# Rosenbluth weights for a diamond-lattice polyethylene chain: limits and scaling

## Model and dimensionless groups

I place $n+3$ carbon atoms on a diamond lattice, fix the first three and forbid immediate reversals. Each further atom has three positions, the torsions $s=t,g^+,g^-$. My ideal chain takes each independently with probability $1/3$; its average is $\langle\cdot\rangle_0$. Adding segment $i$ costs an energy $u_i$ that may depend on all earlier segments. With $U=\sum_i u_i$ and $\beta=1/k_BT$ I define

$$Z_n=\langle e^{-\beta U}\rangle_0,\qquad \beta\mu_{\rm ex}=-\ln Z_n ,$$

so $\mu_{\rm ex}$ is the free energy of switching on $U$ in one isolated chain.

For the scaling study I assume an energy $\epsilon_g=$ 2 kJ/mol per gauche torsion and an extra $\epsilon_p=$ 8 kJ/mol per adjacent gauche pair of opposite sign. There is no other interaction, and no penalty for revisiting a site. All numbers belong to this model.

The bond length does not enter $U$. The dimensionless groups are therefore $n$, the number of trials $k$, the number of independent chains $M$, and

$$x=\beta\epsilon_g,\qquad y=\beta\epsilon_p .$$

I write $\sigma=e^{-x}$ and $\omega=e^{-y}$. At $T=$ 400 K, $\sigma=$ 0.548 and $\omega=$ 0.0902.

## The mean weight does not depend on $k$

At step $i$ I draw $k$ torsions independently, with replacement, from the ideal distribution. Trial $j$ has Boltzmann factor $b_j=e^{-\beta u_{ij}}$, and I select it with probability $b_j/w_i$, where $w_i=\sum_j b_j$. Given the trials, the selection probabilities multiply to $e^{-\beta U}/W$ with $W=\prod_i w_i$. Since $W$ depends on the rejected trials too, the expectation $\mathbb E$ must cover both trials and selections. If some $w_i$ vanishes, the attempt counts with $W=0$.

For a fixed history and any function $f$ of the selected torsion, the weight cancels the selection denominator:

$$\mathbb E\Big[\frac{w}{k}f\Big]=\frac1k\sum_{j=1}^k\mathbb E[b_jf(s_j)]=\frac13\sum_s b(s)f(s). \tag{1}$$

I apply (1) from the last segment back to the first. With $\hat W=W/k^n$, any chain observable $A$ obeys $\mathbb E[\hat WA]=\langle Ae^{-\beta U}\rangle_0$. Hence, for every $k\ge1$,

$$\mathbb E[\hat W]=Z_n,\qquad \beta\mu_{\rm ex}=-\ln\mathbb E[\hat W],\qquad \langle A\rangle=\frac{\mathbb E[WA]}{\mathbb E[W]},$$

where $\langle A\rangle$ is the Boltzmann average.

## The second moment does

Squaring the weight leaves one factor $w$ uncancelled. It contains the selected trial and $k-1$ independent ones, each of mean $m=\frac13\sum_s b(s)$:

$$\mathbb E\Big[\frac{w^2}{k^2}f\Big]=\frac13\sum_s b(s)\Big[\frac{b(s)}{k}+\Big(1-\frac1k\Big)m\Big]f(s). \tag{2}$$

In my model the history matters through the previous torsion being trans or gauche, with $m_t=(1+2\sigma)/3$ and $m_g=(1+\sigma+\sigma\omega)/3$. Taking rows for the previous state and columns for the new one, in the order $t,g$, I turn (1) and (2) into the transfer matrices

$$K=\frac13\begin{pmatrix}1&2\sigma\\1&\sigma(1+\omega)\end{pmatrix},\qquad S_k=S_\infty+\frac{S_1-S_\infty}{k},$$

$$S_1=\frac13\begin{pmatrix}1&2\sigma^2\\1&\sigma^2(1+\omega^2)\end{pmatrix},\qquad S_\infty=\begin{pmatrix}m_t&0\\0&m_g\end{pmatrix}K .$$

The first torsion has no pair energy, as if it followed a trans. So $Z_n$ and $\mathbb E[\hat W^2]$ are the first-row sums of $K^n$ and $S_k^n$.

## Short and long chains

For a positive $2\times2$ matrix $X$ with eigenvalues $\xi_+>|\xi_-|$, the first-row sum of $X^n$ is

$$c_X\xi_+^n+(1-c_X)\xi_-^n,\qquad c_X=\frac{X_{tt}+X_{tg}-\xi_-}{\xi_+-\xi_-}.$$

Let $\lambda$ and $\Lambda$ be the larger eigenvalues of $K$ and $S_k$. Then $\beta\mu_{\rm ex}/n\to-\ln\lambda$, and the relative variance $\rho_n=\mathbb E[\hat W^2]/Z_n^2-1$ satisfies

$$1+\rho_n\simeq Ce^{n\gamma},\qquad \gamma=\ln\frac{\Lambda}{\lambda^2},\qquad C=\frac{c_S}{c_K^2}, \tag{3}$$

with relative corrections of order $|\xi_-/\xi_+|^n$ from each matrix. Once these have decayed, $\rho_n\simeq C-1+Cn\gamma$ for $n\gamma\ll1$. The growth turns from linear to exponential at $n^*=1/\gamma$.

## Few and many trials

Since $S_k$ is linear in $1/k$, first-order eigenvalue perturbation theory gives

$$\gamma=\gamma_\infty+\frac ak+O(k^{-2}),\qquad a=\frac{l^{\mathsf T}(S_1-S_\infty)\,r}{\Lambda_\infty\,l^{\mathsf T}r},$$

where $l$ and $r$ are the left and right eigenvectors of $S_\infty$ for its larger eigenvalue $\Lambda_\infty$. The two terms are equal at $k^*=a/\gamma_\infty$. Beyond $k^*$ the rate approaches the floor $\gamma_\infty$. At the other end, $k=1$, there is no selection: I sample ideal chains with $\hat W=e^{-\beta U}$.

Trying each of the three torsions once gives the step weight $w/3=m$ and the selection probability $b/3m$. Its moment matrices are $K$ and $S_\infty$, so enumeration reaches the floor with three energy evaluations per step.

## Weak and strong pair energy

At $y=0$ the steps are independent, and

$$1+\rho_n=\Big(1+\frac vk\Big)^n,\qquad v=\frac{2(1-\sigma)^2}{(1+2\sigma)^2}.$$

Thus $\gamma=v/k-v^2/2k^2+\dots$, the floor vanishes, and for $k\gg v$ and $n\ll k^2/v^2$ the relative variance $\rho_n\simeq e^{nv/k}-1$ depends on $n$ and $k$ through $n/k$.

The floor arises from $m_g\ne m_t$. I set $p=2\sigma/(1+2\sigma)$, $q=1-p$ and $\eta=1-m_g/m_t=p(1-\omega)/2$. The scaled eigenvalues $\tilde\lambda=\lambda/m_t$ and $\tilde\Lambda=\Lambda_\infty/m_t^2$ solve

$$\tilde\lambda^2-(1-\eta)\tilde\lambda-q\eta=0,$$

$$\tilde\Lambda^2-[1-(1+p)\eta+\eta^2]\tilde\Lambda-q\eta(1-\eta)=0 .$$

Expanding both roots about 1, I find that the terms linear in $\eta$ cancel in $\ln\tilde\Lambda-2\ln\tilde\lambda$, leaving

$$\gamma_\infty=pq\,\eta^2\,[1+3(2p-1)\eta+O(\eta^2)]. \tag{4}$$

For $y\ll1$, $\eta\simeq py/2$ and the floor grows as $y^2$. For $y\gg1$, $\eta$ saturates at $p/2$ with relative deficit $e^{-y}$, so the floor stays finite when opposite gauche pairs are forbidden.

## High and low temperature

**Small $x$ and $y$.** In the ideal chain the gauche count and the opposite-pair count have means $2/3$ and $2/9$ per torsion. Including the correlations between neighbours, their variances per torsion are both $2/9$ and their covariance is $4/27$. The cumulant expansion gives

$$-\ln\lambda=\frac{2x}{3}+\frac{2y}{9}-\frac V2+O(\beta^3),\qquad V=\frac{2x^2}{9}+\frac{8xy}{27}+\frac{2y^2}{9}.$$

To second order, $\gamma=V$ at $k=1$, while (4) gives $\gamma_\infty=2y^2/81$. The matrix $S_1-S_\infty$ is $O(\beta)$, its row sums are $O(\beta^2)$, and $r\propto(1,1)^{\mathsf T}+O(\beta)$. Terms beyond first order in $1/k$ therefore start at $\beta^3$, and I can interpolate linearly:

$$\gamma=\frac{2y^2}{81}+\frac1k\Big(\frac{2x^2}{9}+\frac{8xy}{27}+\frac{16y^2}{81}\Big)+O(\beta^3).$$

So $n^*$ grows as $T^2$, whereas $k^*$ tends to $8+12\epsilon_g/\epsilon_p+9(\epsilon_g/\epsilon_p)^2=$ 11.6.

**Small $\sigma$.** To first order in $\sigma$ each larger eigenvalue equals its matrix's first-row sum: $3\lambda=1+2\sigma$ and $9\Lambda=1+2/k+4\sigma(1-1/k)$. Hence

$$-\ln\lambda=\ln3-2\sigma+O(\sigma^2),\qquad \gamma=\ln\Big(1+\frac2k\Big)-\frac{12\sigma}{k+2}+O(\sigma^2).$$

At $\sigma=0$ the step weight is the fraction of trials that are trans, whose relative variance is $2/k$. Here $a\to2$, and (4) gives $\gamma_\infty\simeq2\sigma^3(1-\omega)^2$. On cooling, $k^*$ therefore diverges as $e^{3x}$.

The crossovers $x=1$ and $y=1$ lie at 241 K and 962 K. My temperature falls between them, so I take the numbers below from the full eigenvalues.

## Finite samples

The mean of $M$ weights is $\bar W=Z_n(1+\delta)$, with $\mathbb E[\delta]=0$ and $\mathbb E[\delta^2]=\rho_n/M$. It is unbiased for every $M$, but its logarithm is not. At fixed $n$ and finite energies the weights are bounded and bounded away from zero, so expanding the logarithm gives

$$\mathbb E[-\ln\bar W]=\beta\mu_{\rm ex}+\frac{\rho_n}{2M}+O(M^{-2}).$$

Expanding $1/(1+\delta)$ likewise, the sample ratio $\sum WA/\sum W$ has the leading bias $-\mathbb E[\hat W^2(A-\langle A\rangle)]/(MZ_n^2)$.

The relative standard error of $\bar W$ crosses 1 at $M=\rho_n$, and reaching a value $\Delta$ takes $M=\rho_n/\Delta^2$ chains. For $\rho_n\gg1$, (3) shows that a tenfold sample buys $\ln10/\gamma$ more torsions at the same error.

## Numbers for the model chain

For $n=$ 100 at 400 K I obtain $\beta\mu_{\rm ex}=$ 47.4, or $\mu_{\rm ex}=$ 158 kJ/mol, whatever $k$ is. The table follows from (3), with a target $\Delta=$ 0.1.

| $k$ | $\gamma$ | $n^*$ | $C$ | $\rho_n$ | chains needed |
|---|---|---|---|---|---|
| 1 | 0.259 | 3.87 | 0.862 | 1.46 × 10¹¹ | 1.5 × 10¹³ |
| 3 | 0.112 | 8.93 | 0.931 | 6.79 × 10⁴ | 6.8 × 10⁶ |
| 10 | 0.0454 | 22.0 | 0.970 | 89.6 | 9000 |
| 30 | 0.0243 | 41.2 | 0.984 | 10.1 | 1000 |
| $\infty$, or enumeration | 0.0133 | 75.1 | 0.991 | 2.75 | 280 |

The leading term of (4) gives 0.0141, within a tenth of the tabulated floor. The slope is $a=$ 0.333, which puts the trial crossover at $k^*=$ 25.0.

Compared with the full rate $\gamma$ from (3), plotted against $k$ at $T=$ 400 K and my assumed energies, the expansion $\gamma_\infty+a/k$ is too high for few trials but is off by only 3% at $k=10$. Beyond $k^*$ both curves level off at the floor $\gamma_\infty=$ 0.0133, so further trials gain little. With the same $\epsilon_g$ but no pair energy there is no floor, and $\gamma=\ln(1+v/k)$ keeps falling as $1/k$.

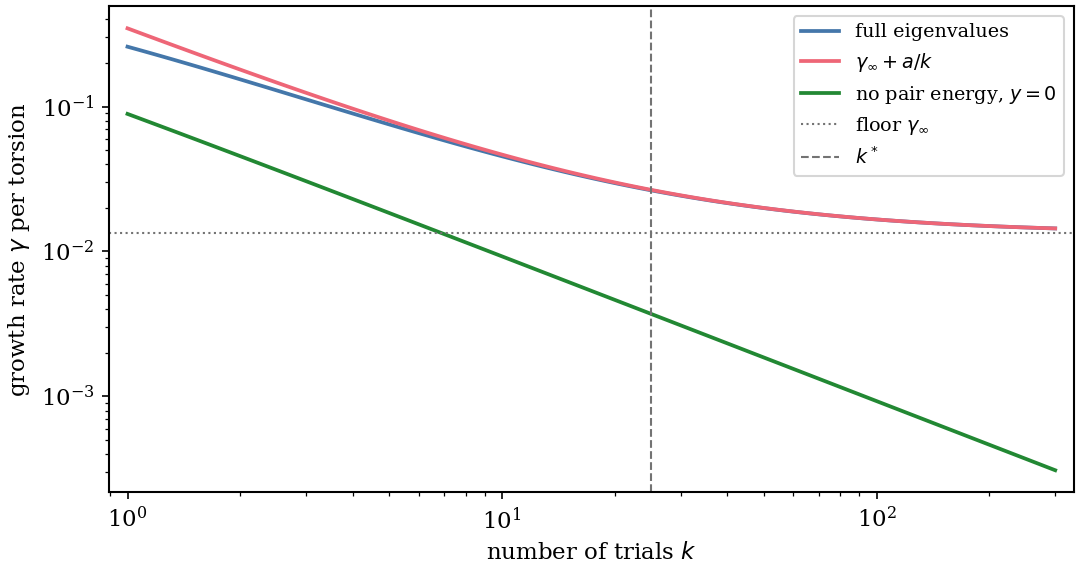

At the same three energy evaluations per step, random trials need 2.5 × 10⁴ times as many chains as enumeration. With enumeration the relative variance still grows exponentially beyond $n^*=$ 75.1, and for $n\gg n^*$ each tenfold increase in $M$ extends the reach by 173 torsions.